# Pump–probe anisotropy with the wrong rank

## The attempt, which is wrong

**Student:** You marked my rotational diffusion coefficient as wrong. Yet my anisotropy has the right initial value, the right final value and an exponential in between.

**Lecturer:** It has all three, and the coefficient is still wrong. To locate the fault we need your premises first.

**Student:** I use a model of the OD stretch of dilute HOD in H₂O. Each oscillator has its transition dipole along the unit vector $\mathbf u$ of the OD bond, for pump and probe alike. The oscillators are independent and exchange no excitation. The sample is isotropic, and excitation does not alter how a bond turns.

The pulses are weak, linearly polarised and treated as instantaneous, and the probe follows the pump after a delay $t>0$. The signal comes from the pumped oscillators and is proportional to the pump intensity. It carries a population factor $N(t)$, with $N(0)=1$, that is independent of the orientational motion.

With $S_\parallel$ and $S_\perp$ the signals for a probe polarised parallel and perpendicular to the pump, the anisotropy is

$$r(t)=\frac{S_\parallel-S_\perp}{S_\parallel+2S_\perp}. \tag{1}$$

**Lecturer:** Now define the motion.

**Student:** Let $\theta$ be the angle between $\mathbf u(0)$ and $\mathbf u(t)$, and let $x=\cos\theta$. The correlation function of rank $l$ is the ensemble average $C_l(t)=\langle P_l(x)\rangle$, with the Legendre polynomials $P_1=x$ and $P_2=(3x^2-1)/2$. The bond diffuses isotropically with a coefficient $D$, so the probability density of $x$ starts concentrated at $x=1$ and obeys

$$\frac{\partial p}{\partial t}=D\,\frac{\partial}{\partial x}\left[(1-x^2)\frac{\partial p}{\partial x}\right]. \tag{2}$$

For the reorientation time, defined as the $1/e$ time of $r$, I take an assumed value of $\tau$ = 2.5 ps. All the numbers below therefore belong to the model. Here is the **wrong attempt**:

- **(W1)** The anisotropy is $r=\tfrac25\,C_2(t)$.
- **(W2)** Under equation (2), the memory of the initial direction decays as $\langle\mathbf u(0)\cdot\mathbf u(t)\rangle=e^{-2Dt}$.
- **(W3)** The orientational correlation in (W1) is therefore $e^{-2Dt}$, and $r=\tfrac25e^{-2Dt}$.
- **(W4)** Setting $2D\tau=1$ gives the wrong answer $D_{\rm w}=1/(2\tau)$ = 0.200 ps⁻¹.

## The symptom

**Student:** It starts at $2/5$, ends at zero and fits an exponential decay of time constant $\tau$. What is left to check?

**Lecturer:** Any positive multiple of $D$ in the exponent would pass those checks, because the fit absorbs the multiple into $D$. We need a check on the geometry of the motion. Measure how far the tip of $\mathbf u$ has moved in two ways. The mean square chord between the old and new tips is

$$L=\left\langle|\mathbf u(t)-\mathbf u(0)|^2\right\rangle=2(1-C_1). \tag{3}$$

The mean square component of $\mathbf u(t)$ perpendicular to $\mathbf u(0)$ is

$$Q=\langle\sin^2\theta\rangle=\tfrac23(1-C_2). \tag{4}$$

Both follow from the definitions, whatever the dynamics. What should they be just after the pump?

**Student:** For $Dt\ll1$ the angle is small, and equation (2) becomes diffusion in the plane tangent to the sphere. Each of the two directions in that plane acquires a variance $2Dt$, so $\langle\theta^2\rangle=4Dt$ to leading order. The chord and the sine both reduce to $\theta$. Hence $L$ and $Q$ both start as $4Dt$, and $Q/L$ tends to 1.

**Lecturer:** Now insert your own lines, which say $C_1=C_2=e^{-2Dt}$.

**Student:** They give

$$L=2\left(1-e^{-2Dt}\right),\qquad Q_{\rm w}=\tfrac23\left(1-e^{-2Dt}\right),$$

so $Q_{\rm w}/L=1/3$ at every positive delay. At a delay of 0.05 ps, my $D_{\rm w}$ gives $4D_{\rm w}t$ = 0.0400 and $L$ = 0.0396, but $Q_{\rm w}$ = 0.0132.

**Lecturer:** That is the symptom. Two measures of the same small displacement differ by a factor of three, and the factor survives as the delay goes to zero. The chord agrees with diffusion in the plane, so the fault lies in $C_2$.

**Student:** Are you claiming that no motion can have $C_1=C_2$?

**Lecturer:** No. Let a bond stay still until it jumps, at a constant rate $k$, to a direction drawn uniformly from the sphere. A fraction $e^{-kt}$ has not yet jumped and contributes $P_l(1)=1$. The rest contributes zero for every $l\ge1$. Then $C_l=e^{-kt}$ for all these ranks, and $k=2D$ reproduces your two functions. But those bonds move through finite angles in a single step, so the small-angle argument does not apply to them. You assumed equation (2), and your result contradicts that premise.

## The faulty line

**Student:** Then which line fails? I can derive (W2).

**Lecturer:** Lines (W1) and (W2) are both true. **The faulty line is (W3)**, which treats $C_1$ and $C_2$ as a single "orientational correlation". Line (W2) concerns rank one, whereas (W1) needs rank two. At small angles

$$P_1=1-\tfrac12\theta^2+\dots,\qquad P_2=1-\tfrac32\theta^2+\dots,$$

so the same small turn takes three times as much from $P_2$ as from $P_1$. Line (W4) inherits the error.

**Student:** But a transition dipole is a vector, and a vector has rank one. Why should the experiment see rank two?

**Lecturer:** The transition amplitude is linear in the dipole, and the absorption probability is its square. Reversing $\mathbf u(t)$ leaves that square unchanged, while it changes the sign of $P_1(x)$. The signal therefore cannot follow $C_1$, and the orientational average shows which function it does follow.

## The mended derivation

**Lecturer:** Let the unit vectors $\mathbf a$ and $\mathbf b$ be the pump and probe polarisations, with an angle $\chi$ between them. Each pulse contributes one squared projection:

$$S(\chi,t)=9S_0N(t)\left\langle[\mathbf a\cdot\mathbf u(0)]^2\,[\mathbf b\cdot\mathbf u(t)]^2\right\rangle .$$

The constant $S_0$ holds the size and sign of the signal, and the factor 9 is a choice of normalisation. Write each square with $y^2=[1+2P_2(y)]/3$. The two terms that contain a single $P_2$ average to zero in an isotropic sample, which leaves

$$S=S_0N\left[1+4\left\langle P_2\big(\mathbf a\cdot\mathbf u(0)\big)\,P_2\big(\mathbf b\cdot\mathbf u(t)\big)\right\rangle\right].$$

**Student:** That still depends on the laboratory axes, and $C_2$ does not.

**Lecturer:** Use the addition theorem for spherical harmonics twice. At fixed $x$, isotropy makes every azimuth of $\mathbf u(t)$ about $\mathbf u(0)$ equally likely. Averaging over that azimuth turns $P_2(\mathbf b\cdot\mathbf u(t))$ into $P_2(x)\,P_2(\mathbf b\cdot\mathbf u(0))$. Next average $\mathbf u(0)$ over the sphere, where the theorem and orthogonality give

$$\left\langle P_2(\mathbf a\cdot\mathbf u)\,P_2(\mathbf b\cdot\mathbf u)\right\rangle=\tfrac15P_2(\cos\chi).$$

The remaining average over $x$ yields

$$S(\chi,t)=S_0N(t)\left[1+\tfrac45P_2(\cos\chi)\,C_2(t)\right]. \tag{5}$$

**Student:** With $P_2(1)=1$ and $P_2(0)=-1/2$, I get

$$S_\parallel=S_0N\left(1+\tfrac45C_2\right),\qquad S_\perp=S_0N\left(1-\tfrac25C_2\right).$$

The difference is $\tfrac65S_0NC_2$, and $S_\parallel+2S_\perp=3S_0N$. The population cancels in equation (1):

$$r(t)=\tfrac25\left\langle P_2\big(\mathbf u(0)\cdot\mathbf u(t)\big)\right\rangle. \tag{6}$$

**Lecturer:** Equation (5) also lets you cancel the orientation. The factor $P_2(\cos\chi)$ vanishes at $\cos^2\chi=1/3$, the magic angle $\chi_{\rm m}$ = 54.7°. There $S=S_0N(t)$, which is pure population decay. We have not used equation (2) in reaching this, so the magic-angle signal could not have exposed your slip.

For the dynamics, multiply equation (2) by a smooth function $f(x)$ and integrate by parts twice. The boundary terms vanish because $1-x^2$ is zero at both ends:

$$\frac{d\langle f\rangle}{dt}=D\left\langle\frac{d}{dx}\left[(1-x^2)\frac{df}{dx}\right]\right\rangle. \tag{7}$$

Try both polynomials.

**Student:** For $f=x$ the quantity being averaged is $-2x$. Thus $dC_1/dt=-2DC_1$, which with $C_1(0)=1$ is my line (W2). For $f=P_2$ the derivative is $3x$, and

$$\frac{d}{dx}\left[3x(1-x^2)\right]=3-9x^2=-6P_2(x).$$

So $dC_2/dt=-6DC_2$, with $C_2(0)=1$.

**Lecturer:** These are two cases of Legendre's equation, which in equation (7) gives the rate $l(l+1)D$ for rank $l$. The mended lines (W3) and (W4) read

$$\boxed{r(t)=\tfrac25\,e^{-6Dt},\qquad D=\frac{1}{6\tau}.} \tag{8}$$

**Student:** Then equations (3) and (4) give

$$\frac QL=\frac{1-e^{-6Dt}}{3\left(1-e^{-2Dt}\right)}=\frac{1+e^{-2Dt}+e^{-4Dt}}{3}.$$

This tends to 1 at zero delay, so the symptom is gone. My value of $1/3$ is its limit at long delay, when the directions are fully randomised.

## Restricted reorientation

**Student:** Suppose the bond cannot reach every direction. Would the wrong rate spoil the long-time value as well?

**Lecturer:** Let it diffuse inside a hard cone of half-angle $\theta_0$, with a reflecting wall and a fixed axis $\mathbf n$. Take the axes to be distributed isotropically, so that equation (6) still holds. In equilibrium $\mathbf n\cdot\mathbf u$ is uniform between $c=\cos\theta_0$ and 1, and the azimuth about $\mathbf n$ is uniform too.

At long delay, $\mathbf u(0)$ and $\mathbf u(t)$ are independent draws from the same cone. Averaging over their relative azimuth with the addition theorem gives $C_l(\infty)=\langle P_l(\mathbf n\cdot\mathbf u)\rangle^2$. For rank two,

$$\langle P_2(\mathbf n\cdot\mathbf u)\rangle=\frac{1}{1-c}\int_c^1\frac{3y^2-1}{2}\,dy=\frac{c(1+c)}{2},$$

and the anisotropy levels off at

$$r(\infty)=\frac25\left[\frac{\cos\theta_0\,(1+\cos\theta_0)}{2}\right]^2. \tag{9}$$

**Student:** There is no $D$ in that, so a wrong rate leaves the plateau untouched.

**Lecturer:** Yes, but the confusion of ranks behind your rate would change it. Since $\langle P_1(\mathbf n\cdot\mathbf u)\rangle=(1+c)/2$, putting $C_1$ in place of $C_2$ would drop the factor $c^2$ from equation (9). For an assumed half-angle of 30°, the plateau is 0.261, and the wrong rank would give 0.348.

## The size of the error

**Student:** Back to free diffusion. If I extract $D$ with the wrong formula and then predict $r$ with the same formula, I recover the right curve. Where is the damage?

**Lecturer:** It is in $D$ and in whatever else you derive from it. With $\tau$ = 2.5 ps, equation (8) gives $D$ = 0.0667 ps⁻¹. Your $D_{\rm w}$ = 0.200 ps⁻¹ is three times too large.

The first-rank correlation time is $1/(2D)=3\tau$ = 7.50 ps, whereas your coefficient makes it 2.50 ps. At $t=\tau$ the mean projection of a bond on its initial direction is $C_1=e^{-1/3}$ = 0.717, and you would report $e^{-1}$ = 0.368.

**Student:** And if I am handed the correct $D$ and use (W3) to predict the anisotropy?

**Lecturer:** Then your curve $r_{\rm w}=\tfrac25e^{-2Dt}$ decays in 7.50 ps instead of 2.5 ps. It is too high by the factor $r_{\rm w}/r=e^{4Dt}$:

| Delay (ps) | Correct $r$ | Wrong $r_{\rm w}$ | $r_{\rm w}/r$ |
|---|---|---|---|
| 1 | 0.268 | 0.350 | 1.31 |
| 2.5 | 0.147 | 0.287 | 1.95 |
| 5 | 0.0541 | 0.205 | 3.79 |
| 10 | 0.00733 | 0.105 | 14.4 |

**Student:** The ratio grows without bound, but both curves go to zero. Their difference must peak somewhere.

**Lecturer:** Setting the derivative of $r_{\rm w}-r$ to zero gives $2e^{-2Dt}=6e^{-6Dt}$, or $e^{4Dt}=3$. The peak lies at $t=\tfrac32\tau\ln3$ = 4.12 ps. Its height is $4/(15\sqrt3)$ = 0.154, which is 38.5 percent of the initial anisotropy.

Both anisotropies start at $2/5$, but yours decays three times more slowly, so the gap opens quickly, peaks at the marked delay and closes only gradually. The plot shows $r$, $r_{\rm w}$ and their difference against the delay, all with the same correct $D$ = 0.0667 ps⁻¹.

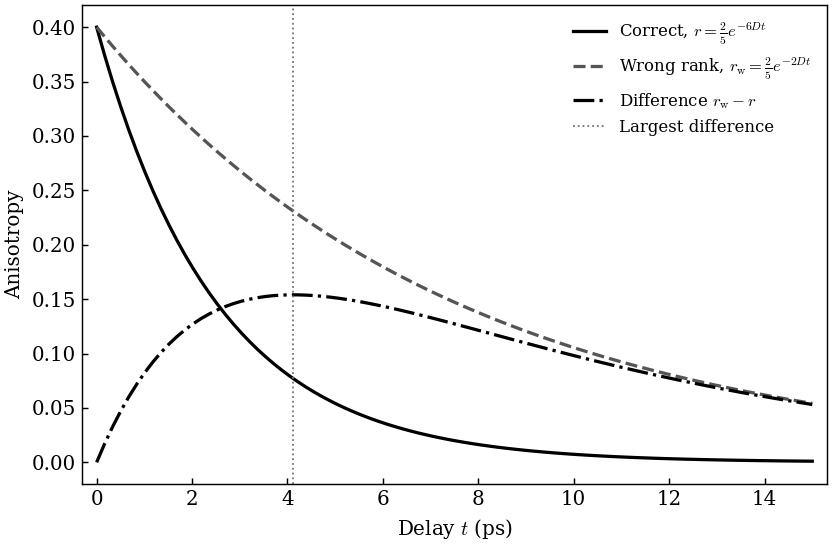

**Student:** Does the error reach the population decay too?

**Lecturer:** It does if you obtain $N$ by dividing $S_\parallel$ by $S_0(1+\tfrac45C_2)$ with the wrong $C_2$. With the correct $D$ in the wrong formula, the inferred population $N_{\rm w}$ obeys

$$\frac{N_{\rm w}}{N}=\frac{1+\tfrac45e^{-2t/\tau\cdot 1/2}}{1+\tfrac45e^{-t/(3\tau)}}=\frac{1+\tfrac45e^{-6Dt}}{1+\tfrac45e^{-2Dt}}.$$

At $t=\tau$ this is 0.823, so the population comes out 18 percent too low. At the magic angle, equation (5) gives $N(t)$ without any rotational rate, and the anisotropy then supplies the rotation separately through $1/\tau=6D$.